Dear colleague,

A simulation on a suitably raised potential delivers the escape rates and branching ratios of the original potential, provided that its time is read from a rescaled clock. I derive this result, the basis of hyperdynamics, from four premises and add a fifth to find the scatter of the clock. I then evaluate it for a model of an adatom and a dimer on Ag(100).

## Premises and notation

The nuclei move classically on a potential $V(\mathbf q)$. The coordinates are mass-weighted, $q_i=\sqrt{m_i}\,x_i$, so the kinetic energy is $\frac12\sum_i\dot q_i^2$. The simulation runs on the biased potential $V_b=V+\Delta V$, and the label $b$ marks its quantities. I write $\beta=1/k_BT$.

1. **Equilibrium.** On both potentials a heat bath maintains the canonical distribution at the same temperature $T$. The system is finite and its motion is ergodic, so long-time averages equal canonical averages.
2. **States.** Configuration space is divided into states. A state $A$ is bounded by dividing surfaces $S_j$, one for each exit $j$. The same surfaces serve for both potentials.
3. **Transition-state theory holds on both potentials.** Each crossing of a dividing surface is a completed transition, and between crossings the system forgets how it entered. Escape through $S_j$ has a constant probability per unit time, equal to the equilibrium outward flux through $S_j$ divided by the population of $A$.
4. **The bias.** $\Delta V(\mathbf q)$ is smooth, bounded and independent of time. It satisfies $\Delta V\ge0$, and $\Delta V=0$ at each point of each dividing surface.

The configuration integrals of state $A$ are

$$Z_A=\int_A e^{-\beta V}d\mathbf q,\qquad Z_A^b=\int_A e^{-\beta(V+\Delta V)}d\mathbf q .$$

The brackets $\langle\cdot\rangle$ and $\langle\cdot\rangle_b$ denote averages over $A$ with the densities $e^{-\beta V}/Z_A$ and $e^{-\beta V_b}/Z_A^b$.

## Step 1: the rate as a flux

Take a surface element $dS$ of $S_j$ and let $v$ be the velocity along its outward normal. The systems with $v>0$ that cross it in a time $dt$ lie in a slab of volume $v\,dt\,dS$. In the canonical distribution velocities are independent of positions. In mass-weighted coordinates the component along any unit vector is Gaussian with variance $1/\beta$, so the velocity average is the same at each point of the surface:

$$\int_0^\infty v\,\sqrt{\frac{\beta}{2\pi}}\,e^{-\beta v^2/2}\,dv=\frac1{\sqrt{2\pi\beta}} .$$

Multiplying by the position density and integrating over the surface gives, by premise 3, the rate of exit $j$:

$$k_j=\frac1{\sqrt{2\pi\beta}}\,\frac{1}{Z_A}\int_{S_j}e^{-\beta V}dS. \tag{1}$$

The bias leaves the kinetic energy unchanged. The biased rate $k_j^b$ is therefore Eq. (1) with $V_b$ in place of $V$ and $Z_A^b$ in place of $Z_A$.

## Step 2: one factor for all exits

Divide the biased rate by the unbiased one. The velocity factor cancels, leaving

$$\frac{k_j^b}{k_j}=\frac{Z_A}{Z_A^b}\;\frac{\int_{S_j}e^{-\beta V}e^{-\beta\Delta V}dS}{\int_{S_j}e^{-\beta V}dS}. \tag{2}$$

The first factor belongs to the state, and the second to the exit. By premise 4, $e^{-\beta\Delta V}=1$ on $S_j$, so the second factor is 1 and

$$k_j^b=B_A\,k_j,\qquad B_A\equiv\frac{Z_A}{Z_A^b}. \tag{3}$$

The boost $B_A$ depends on the state, the bias and the temperature, but it carries no index $j$. It multiplies the rate of each exit from $A$, including exits that nobody has identified beforehand.

To turn $B_A$ into an average, define the weight $w=e^{\beta\Delta V}$. Since $e^{-\beta V}=w\,e^{-\beta V_b}$, integration over $A$ gives $Z_A=Z_A^b\langle w\rangle_b$. Since also $e^{-\beta V_b}=w^{-1}e^{-\beta V}$, it gives $Z_A^b=Z_A\langle w^{-1}\rangle$. Hence

$$\boxed{B_A=\left\langle e^{\beta\Delta V}\right\rangle_b=\frac1{\left\langle e^{-\beta\Delta V}\right\rangle}} \tag{4}$$

The sign of the bias enters here. If $0\le\Delta V\le\Delta V_{\max}$, then $1\le B_A\le e^{\beta\Delta V_{\max}}$, so the biased system escapes at least as fast as the unbiased one.

## Step 3: branching ratios and waiting times

Let $K=\sum_jk_j$ be the total escape rate. By premise 3 the survival probability $p$ obeys $dp/dt=-Kp$, so $p=e^{-Kt}$. The joint probability density for leaving at time $t$ through exit $j$ is

$$f_j(t)=k_j\,e^{-Kt}. \tag{5}$$

Integration over $t$ gives the branching ratio $k_j/K$. Summing Eq. (3) over the exits gives $K_b=B_AK$, and therefore

$$\frac{k_j^b}{K_b}=\frac{B_Ak_j}{B_AK}=\frac{k_j}{K}. \tag{6}$$

The probability of a sequence of states is the product of the branching ratios along it, because each entry is forgotten before the next escape. A given sequence thus has the same probability on both potentials, even when the boost differs from state to state.

The duration $\tau$ of a biased visit has the joint density $B_Ak_j\,e^{-B_AK\tau}$. Substitute $t=B_A\tau$, with $d\tau=dt/B_A$, and this becomes Eq. (5). Stretching each biased visit by its own boost therefore restores the joint distribution of waiting time and exit.

## Step 4: the rescaled clock

Equation (4) expresses the boost as an average in the biased ensemble, which is the one that the simulation samples. The trajectory can thus accumulate the stretch as it runs. For a run of length $t_b$, made of steps $\Delta t$ at times $t_i$, define the clock reading

$$\boxed{\theta=\int_0^{t_b}e^{\beta\Delta V(\mathbf q(t))}\,dt\;\simeq\;\sum_i\Delta t\;e^{\beta\Delta V(\mathbf q(t_i))}} \tag{7}$$

The sum is the rectangle rule for the integral and tends to it as $\Delta t\to0$.

To show that $\theta$ measures physical time, let $\theta_A$ be the part of it gathered inside $A$, and let $N_j$ count the escapes from $A$ through $S_j$. The biased system spends the fraction $P_A^b=Z_A^b/\sum_{A'}Z_{A'}^b$ of its time in $A$. As $t_b\to\infty$, ergodicity gives

$$\frac{\theta_A}{t_b}\to P_A^b\,\langle w\rangle_b=P_A^bB_A,\qquad \frac{N_j}{t_b}\to P_A^b\,k_j^b .$$

In the quotient, both the run length and the biased population cancel:

$$\frac{N_j}{\theta_A}\to\frac{k_j^b}{B_A}=k_j. \tag{8}$$

Events counted per unit of clock time give the unbiased rates. Summing over $j$ shows that the mean clock reading per visit is $1/K$, the unbiased mean residence time.

The clock also restores the populations. Because $P_A^bB_A=Z_A/\sum_{A'}Z_{A'}^b$, the share $\theta_A/\theta$ tends to $Z_A/\sum_{A'}Z_{A'}$, which is the unbiased population $P_A$. The gain over the whole run is

$$\frac{\theta}{t_b}\to\frac{\sum_AZ_A}{\sum_AZ_A^b}=\left(\sum_A\frac{P_A}{B_A}\right)^{-1},$$

the harmonic mean of the boosts, weighted with the physical populations.

## Step 5: the scatter of the clock

Equation (8) is a statement about long runs. For a single visit the reading $\theta$ differs from $B\tau$, because $w$ fluctuates along the path. I drop the label $A$ and describe these fluctuations by one more premise.

5. **Clock noise.** During a visit, $w$ is a stationary random signal with the mean $B$ and the variance $\sigma^2$ of the biased ensemble. Its autocovariance at lag $s\ge0$ is $C(s)=\sigma^2e^{-s/\tau_c}$, with a correlation time $\tau_c$. The signal is independent of the duration and the exit of the visit, and of the signals in other visits.

The variance follows from the reweighting used in Step 2. We have $\langle w^2\rangle_b=(Z_A/Z_A^b)\langle w\rangle=B\langle w\rangle$, so

$$\frac{\sigma^2}{B^2}=\frac{\langle w\rangle}{B}-1. \tag{9}$$

At fixed $\tau$, the error $\theta-B\tau=\int_0^\tau(w-B)\,dt$ has mean zero. Its mean square is

$$\int_0^\tau\!\!\int_0^\tau C(|t-t'|)\,dt\,dt'=2\int_0^\tau(\tau-s)\,C(s)\,ds .$$

Now average over $\tau$ with the density $K_be^{-K_b\tau}$ and exchange the order of integration. The inner integral is

$$\int_s^\infty(\tau-s)\,K_be^{-K_b\tau}\,d\tau=\frac{e^{-K_bs}}{K_b}.$$

Let $\epsilon^2$ be the mean square error in units of the squared physical residence time, $1/K^2=B^2/K_b^2$. Then

$$\epsilon^2=\frac{2K_b}{B^2}\int_0^\infty C(s)\,e^{-K_bs}\,ds=2\,\frac{\sigma^2}{B^2}\,\frac{K_b\tau_c}{1+K_b\tau_c}. \tag{10}$$

As $\epsilon\to0$, the scaled reading $K\theta$ converges in mean square to $KB\tau$, and by Step 3 the readings of single visits acquire the physical distribution (5). At fixed $\sigma/B$ this limit is reached when a biased visit lasts many correlation times, $K_b\tau_c\to0$.

The error has zero mean at each $\tau$, so it is uncorrelated with $B\tau$, whose variance is $1/K^2$. The two variances add to $(1+\epsilon^2)/K^2$. The total reading for $n$ visits to equivalent states therefore has the mean $n/K$ and the relative standard deviation

$$\delta=\sqrt{\frac{1+\epsilon^2}{n}}. \tag{11}$$

## Illustration: an adatom and a dimer on Ag(100)

I model the (100) face of a silver contact as a periodic square array of cells, with an assumed spacing $a$ of 0.29 nm. The substrate acts as the heat bath, and premises 1 to 5 are taken to hold. A particle of mass $M$ moves in the potential

$$V=E_x\sin^2\frac{\pi x}{a}+E_y\sin^2\frac{\pi y}{a}.$$

A state is the cell $|x|,|y|<a/2$, and its four edges are the dividing surfaces.

For the adatom, $M$ is 107.87 amu and both barriers are assumed to be 0.45 eV. The dimer is a rigid body of twice that mass with its axis held along $x$. Its assumed barriers are $E_x$ = 0.5 eV along the axis and $E_y$ = 0.55 eV across it. The temperature is 300 K, and the assumed correlation time $\tau_c$ is 1 ps for both. The results below belong to this model, and are not measured properties of silver.

Choose the bias

$$\Delta V=U\cos^2\frac{\pi x}{a}\,\cos^2\frac{\pi y}{a},$$

with an assumed height $U$ of 0.3 eV. It is non-negative and vanishes along all four edges, as premise 4 requires.

The integrals reduce to the modified Bessel function $I_0$. With $\sin^2\pi u=(1-\cos2\pi u)/2$,

$$g(z)\equiv\int_{-1/2}^{1/2}e^{-z\sin^2\pi u}\,du=e^{-z/2}I_0(z/2).$$

In Eq. (1), mass weighting contributes $\sqrt M$ to the edge integral and $M$ to the cell integral. For the edge $x=a/2$ the integral over $y$ cancels between the two, so the rate through that one edge is

$$k_x=\frac1a\sqrt{\frac{k_BT}{2\pi M}}\;\frac{e^{-\beta E_x}}{g(\beta E_x)}. \tag{12}$$

The rate $k_y$ follows on replacing $E_x$ by $E_y$, and $K=2(k_x+k_y)$. Independent hops of $\pm a$ occur along $x$ at the total rate $2k_x$, giving a mean square displacement $2k_xa^2t$. The diffusion coefficient, defined by equating this to $2D_xt$, is $D_x=k_xa^2$, and likewise $D_y=k_ya^2$.

For the boost, let $J(\lambda)$ be the mean of $e^{-\beta(V+\lambda\Delta V)}$ over the area of the cell. Put $u=x/a$ and $c=\cos^2\pi u$. At fixed $u$ the exponent is linear in $\sin^2(\pi y/a)$, so the integral over $y$ is again $g$:

$$J(\lambda)=\int_{-1/2}^{1/2}e^{-\beta[E_x(1-c)+\lambda Uc]}\;g\big(\beta[E_y-\lambda Uc]\big)\,du .$$

Here $J(0)=g(\beta E_x)\,g(\beta E_y)$, and Eqs. (3) and (9) become

$$B=\frac{J(0)}{J(1)},\qquad\frac{\sigma^2}{B^2}=\frac{J(-1)\,J(1)}{J(0)^2}-1 .$$

Numerical integration gives the following values.

| Quantity | Adatom | Dimer |
|---|---|---|
| $k_x$ (s⁻¹) | 4.20 × 10⁴ | 4530 |
| $k_y$ (s⁻¹) | 4.20 × 10⁴ | 688 |
| Boost $B$ | 3.66 × 10⁴ | 4.66 × 10⁴ |
| $k_x^b$ (s⁻¹) | 1.54 × 10⁹ | 2.11 × 10⁸ |
| $k_y^b$ (s⁻¹) | 1.54 × 10⁹ | 3.21 × 10⁷ |
| Share of hops along $y$, unbiased | 1/2 | 0.132 |
| Share of hops along $y$, biased | 1/2 | 0.132 |
| Mean biased visit $1/K_b$ (s) | 1.63 × 10⁻¹⁰ | 2.06 × 10⁻⁹ |
| Mean clock reading per visit $1/K$ (s) | 5.95 × 10⁻⁶ | 9.58 × 10⁻⁵ |
| $D_x$ (cm²/s) | 3.53 × 10⁻¹¹ | 3.81 × 10⁻¹² |
| $D_y$ (cm²/s) | 3.53 × 10⁻¹¹ | 5.79 × 10⁻¹³ |
| $\sigma^2/B^2$ | 0.780 | 0.486 |
| $\epsilon^2$ | 0.0095 | 4.7 × 10⁻⁴ |

The two boosts differ from each other, and both lie below the bound $e^{\beta U}$ = 1.10 × 10⁵. Within the dimer's state the two unequal rates receive the same factor, so its branching ratio is preserved.

That preservation rests on premise 4. Suppose the bias were $U\cos^2(\pi x/a)$, which does not vanish on the edges $y=\pm a/2$. The first factor in Eq. (2) would be $B'=e^{\beta U}g(\beta E_x)/g(\beta[E_x-U])$, and the second would be 1 for hops along $x$ but $1/B'$ for hops along $y$. The dimer's share of hops along $y$ would fall from 0.132 to $k_y/(k_y+B'k_x)$ = 2.2 × 10⁻⁶.

The biased rates of the dimer are plotted against the height $U$ for both biases, at $T$ = 300 K with $E_x$ = 0.5 eV and $E_y$ = 0.55 eV. With the admissible bias, $Bk_x$ and $Bk_y$ climb by orders of magnitude but stay parallel on the logarithmic scale, keeping the ratio 6.59 at every height. With the bias that violates premise 4, the rate along $x$ climbs as $B'k_x$ while the rate along $y$ stays at its unbiased value.

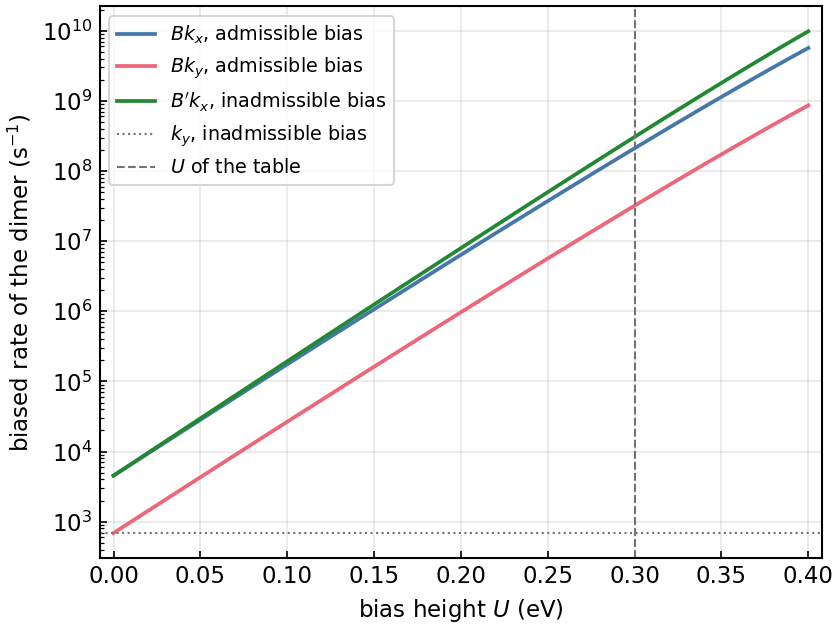

With the admissible bias, 1000 adatom hops take on average 163 ns of simulated motion, during which the clock (7) advances by 5.95 ms. The same number of dimer hops takes 2060 ns and advances the clock by 95.8 ms. By Eq. (11), these clock readings have relative standard deviations of 3.18 % and 3.16 %. If you timed the same number of hops on the unbiased potential with a perfect clock, the randomness of the waiting times would give you 3.16 %.

With best regards